# Adiabatic and isothermal elastic constants, and the crossover between them

A sound wave strains a crystal, and strain can change temperature. When it does, the stiffness felt by the wave depends on whether heat has time to flow. This guide derives both stiffnesses and the frequency that separates them. Cover the text below each pause until you have an answer.

## Premises and conventions

- The crystal is uniform and stress-free at temperature $T$. Strains $\varepsilon_{ij}$ and temperature changes $\theta$ are small, so equations are kept to first order in them.
- Wavelengths are long enough for continuum elasticity, and heat flow obeys Fourier's law with conductivity $\kappa$.
- Repeated indices are summed. Stress $\sigma_{ij}$ is positive in tension.
- $F(\varepsilon,T)$ is the free energy per volume, with $\sigma_{ij}=\partial F/\partial\varepsilon_{ij}$ and entropy density $s=-\partial F/\partial T$.
- $c_V>0$ is the heat capacity per volume at fixed strain, and $\alpha_{ij}$ is the thermal expansion at zero stress.
- Superscripts $T$ and $S$ mark isothermal and adiabatic constants.
- Waves vary as $e^{i(qx-\omega t)}$ with $\omega>0$.

## Step 1: two linear relations

Expand the stress to first order:

$$\sigma_{ij}=C^T_{ijkl}\,\varepsilon_{kl}-b_{ij}\,\theta,\qquad b_{ij}=-\left(\frac{\partial\sigma_{ij}}{\partial T}\right)_{\varepsilon}.$$

Free expansion means $\sigma_{ij}=0$ with $\varepsilon_{kl}=\alpha_{kl}\theta$. Inserting this gives

$$b_{ij}=C^T_{ijkl}\,\alpha_{kl}.$$

> **Pause and predict.** How does the entropy change with strain at fixed temperature? Use the fact that mixed second derivatives of $F$ are equal.

Since $\partial s/\partial\varepsilon_{ij}=-\partial^2F/\partial\varepsilon_{ij}\partial T=-\partial\sigma_{ij}/\partial T=b_{ij}$, the entropy change is

$$\delta s=b_{ij}\,\varepsilon_{ij}+\frac{c_V}{T}\,\theta .$$

## Step 2: forbid heat flow

In an adiabatic, reversible deformation $\delta s=0$, so

$$\theta=-\frac{T}{c_V}\,b_{kl}\,\varepsilon_{kl}.$$

> **Pause and predict.** Will the adiabatic crystal be stiffer or softer than the isothermal one?

Substitute $\theta$ into the stress and read off the coefficient of $\varepsilon_{kl}$:

$$\boxed{C^S_{ijkl}-C^T_{ijkl}=\frac{T\,b_{ij}b_{kl}}{c_V}}$$

For any strain, contracting both sides with $\varepsilon_{ij}\varepsilon_{kl}$ gives $T(b_{ij}\varepsilon_{ij})^2/c_V\ge0$. The adiabatic crystal is at least as stiff, whatever the sign of the thermal expansion.

## Step 3: cubic symmetry

In a cubic crystal a symmetric second-rank property tensor is a multiple of the identity, so $\alpha_{ij}=\alpha\,\delta_{ij}$ and $b_{ij}=b\,\delta_{ij}$. With $\alpha_V=3\alpha$ and $B=(C_{11}+2C_{12})/3$,

$$b=(C^T_{11}+2C^T_{12})\,\alpha=B_T\,\alpha_V .$$

> **Pause and predict.** Which of $C_{11}$, $C_{12}$, $C_{44}$ and $C_{11}-C_{12}$ differ between the two conditions?

The difference is $(Tb^2/c_V)\,\delta_{ij}\delta_{kl}$. It is the same for $C_{11}$ (indices $xx,xx$) and $C_{12}$ (indices $xx,yy$), and it vanishes for $C_{44}$ (indices $yz,yz$). Define the Grüneisen parameter $\gamma=\alpha_VB_T/c_V$. Then

$$\Delta C\equiv C^S_{11}-C^T_{11}=C^S_{12}-C^T_{12}=\frac{T\alpha_V^2B_T^2}{c_V}=\alpha_V\gamma TB_T,$$

while $C_{44}$ and $C_{11}-C_{12}$ are unchanged. The bulk modulus shifts by $(\Delta C+2\Delta C)/3=\Delta C$ as well.

## Step 4: let heat diffuse

Consider a longitudinal wave along $[100]$. Its one strain component is $\varepsilon=\partial u/\partial x$. With mass density $\rho$, the momentum equation is

$$\rho\,\frac{\partial^2u}{\partial t^2}=\frac{\partial}{\partial x}\left(C^T_{11}\varepsilon-b\theta\right).$$

The linearised heat balance, $T\,\partial s/\partial t=\kappa\,\partial^2\theta/\partial x^2$, becomes

$$c_V\frac{\partial\theta}{\partial t}+Tb\,\frac{\partial\varepsilon}{\partial t}=\kappa\,\frac{\partial^2\theta}{\partial x^2}.$$

For a plane wave, $\partial/\partial t\to-i\omega$ and $\partial^2/\partial x^2\to-q^2$. Dividing by $-i\omega c_V$ and writing $D=\kappa/c_V$ gives

$$\theta\left(1+\frac{iDq^2}{\omega}\right)=-\frac{Tb}{c_V}\,\varepsilon .$$

The momentum equation gives $\rho\omega^2/q^2=\sigma/\varepsilon$, where $\sigma=C^T_{11}\varepsilon-b\theta$. Therefore

$$\boxed{\frac{\rho\omega^2}{q^2}=C^T_{11}+\frac{C^S_{11}-C^T_{11}}{1+iDq^2/\omega}}$$

A transverse wave along $[100]$ has $\varepsilon_{xx}=\varepsilon_{yy}=\varepsilon_{zz}=0$. Its heat source $b_{ij}\,\partial\varepsilon_{ij}/\partial t$ vanishes, and its modulus is $C_{44}$ at every frequency covered by the premises.

## Step 5: find the crossover

> **Pause and predict.** A slow wave gives heat more time to flow. Is the low-frequency limit therefore isothermal?

It is not. Heat crosses a distance $1/q$ in a time of order $1/(Dq^2)$. For $q\approx\omega/v$ that time grows as $1/\omega^2$ when the frequency falls, while the period grows as $1/\omega$. The distance wins, and slow waves are adiabatic.

To make this precise, fix a real driving frequency and let $q$ be complex. Define

$$v_S^2=\frac{C^S_{11}}{\rho},\quad \omega_c=\frac{v_S^2}{D},\quad y=\frac{\omega}{\omega_c},\quad r=\frac{C^T_{11}}{C^S_{11}},\quad m=\frac{\rho\omega^2}{q^2C^S_{11}} .$$

Here $m$ is the wave's modulus in units of $C^S_{11}$. From these definitions $Dq^2/\omega=y/m$, so

$$m=r+\frac{(1-r)\,m}{m+iy}\quad\Longrightarrow\quad m^2-(1-iy)\,m-iry=0 .$$

The root that tends to 1 as $y\to0$ is the acoustic one:

$$m=\frac12\left[1-iy+\sqrt{(1-iy)^2+4iry}\right].$$

The quantity under the root has imaginary part $2y(2r-1)$. For $r>1/2$ this is positive, so the principal square root follows one continuous branch for all $y>0$.

**Low frequency, $y\ll1$.** Put $m=1+\mu$ in the quadratic and keep first order in $\mu$ and $y$. This gives $\mu=-i(1-r)y$, hence $m\to1$: the wave is adiabatic for $\omega\ll v_S^2/D$. Also $q=(\omega/v_S)\,m^{-1/2}\approx(\omega/v_S)\left[1+i(1-r)y/2\right]$. For $r<1$ its imaginary part is positive, so the amplitude decays along $+x$, as heat conduction requires.

**High frequency, $y\gg1$.** The square root tends to $iy+(2r-1)$, so $m\to r$: the wave is isothermal.

> **Pause and predict.** Where does the real part of the modulus lie at $\omega=\omega_c$?

At $y=1$ the quantity under the root is $2i(2r-1)$, and $\sqrt{2i}=1+i$. Thus

$$m(\omega_c)=\frac12\left[1+\sqrt{2r-1}-i\left(1-\sqrt{2r-1}\right)\right].$$

With $r=1-\delta$ and small $\delta$, this is $1-\delta/2-i\delta/2$ to first order. The real part lies midway between the adiabatic value 1 and the isothermal value $1-\delta$, so $\omega_c$ marks the crossover.

## Numerical illustration: aluminium at 300 K

**Inputs.** Compiled values for aluminium are $C_{11}=$ 106.75 GPa and $C_{12}=$ 60.41 GPa (listed by Blaschke), a linear expansion of 23.1 ppm/K (Kaye and Laby Online) and a Debye temperature $\Theta=$ 428 K (listed by Wikipedia). The model assumes that these values hold at 300 K and that the listed elastic constants are adiabatic. It also uses an assumed density of 2700 kg/m³, an assumed diffusivity $D=$ 1 cm²/s and an atomic mass $M_a=$ 26.98 amu.

**Heat capacity.** The Debye model, with its frequencies fixed at fixed strain and $n=\rho/M_a$ atoms per volume, gives

$$c_V=9nk_B\left(\frac{T}{\Theta}\right)^3\int_0^{\Theta/T}\frac{x^4}{4\sinh^2(x/2)}\,dx ,$$

which is 2.26 × 10⁶ J/(m³ K).

**Elastic constants.** The adiabatic bulk modulus is $B_S=$ 75.9 GPa. Step 3 gives $B_S=B_T+aB_T^2$ with $a=T\alpha_V^2/c_V$, whose positive root is

$$B_T=\frac{\sqrt{1+4aB_S}-1}{2a}.$$

This yields $B_T=$ 72.5 GPa, $\gamma=$ 2.22 and $\Delta C=$ 3.35 GPa.

| Constant | Adiabatic (GPa) | Isothermal (GPa) |
|---|---|---|
| $C_{11}$ | 106.75 | 103.4 |
| $C_{12}$ | 60.41 | 57.06 |
| $C_{44}$ | 28.34 | 28.34 |

The listed $C_{44}$ is also from Blaschke.

**Crossover.** The longitudinal speed is $v_S=$ 6290 m/s, so $\omega_c=$ 3.95 × 10¹¹ rad/s, or $\omega_c/2\pi=$ 62.9 GHz. At that frequency the real part of the modulus is 105.0 GPa.

**A wave at 1 GHz.** Here $\omega/\omega_c=$ 0.0159. The real part of the modulus falls short of $C^S_{11}$ by a fraction 2.4 × 10⁻⁴ of $\Delta C$. In this model the wave therefore feels the adiabatic stiffness to within a thousandth of the adiabatic–isothermal difference.

Step 5 is illustrated here for aluminium, with the real part of the longitudinal modulus $\rho\omega^2/q^2$ plotted against frequency at fixed $T=$ 300 K and $D=$ 1 cm²/s. The modulus falls from the adiabatic value at low frequency to the isothermal value at high frequency, and passes midway between them at $\omega_c/2\pi=$ 62.9 GHz.

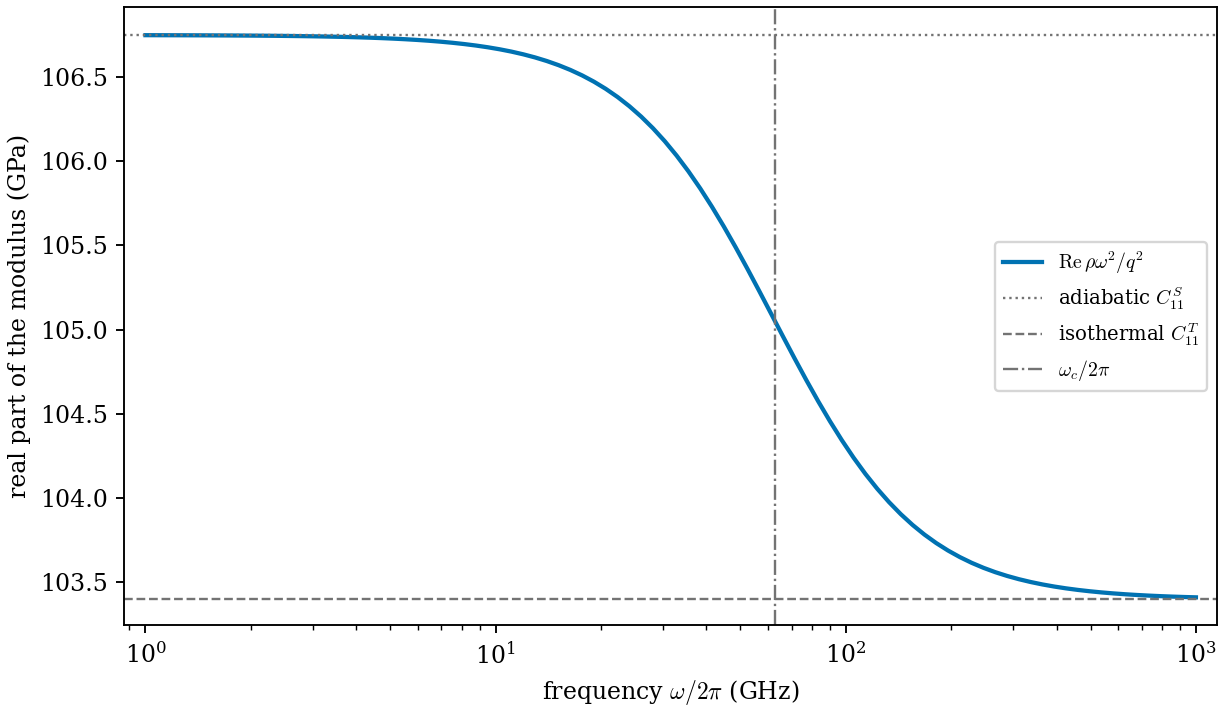

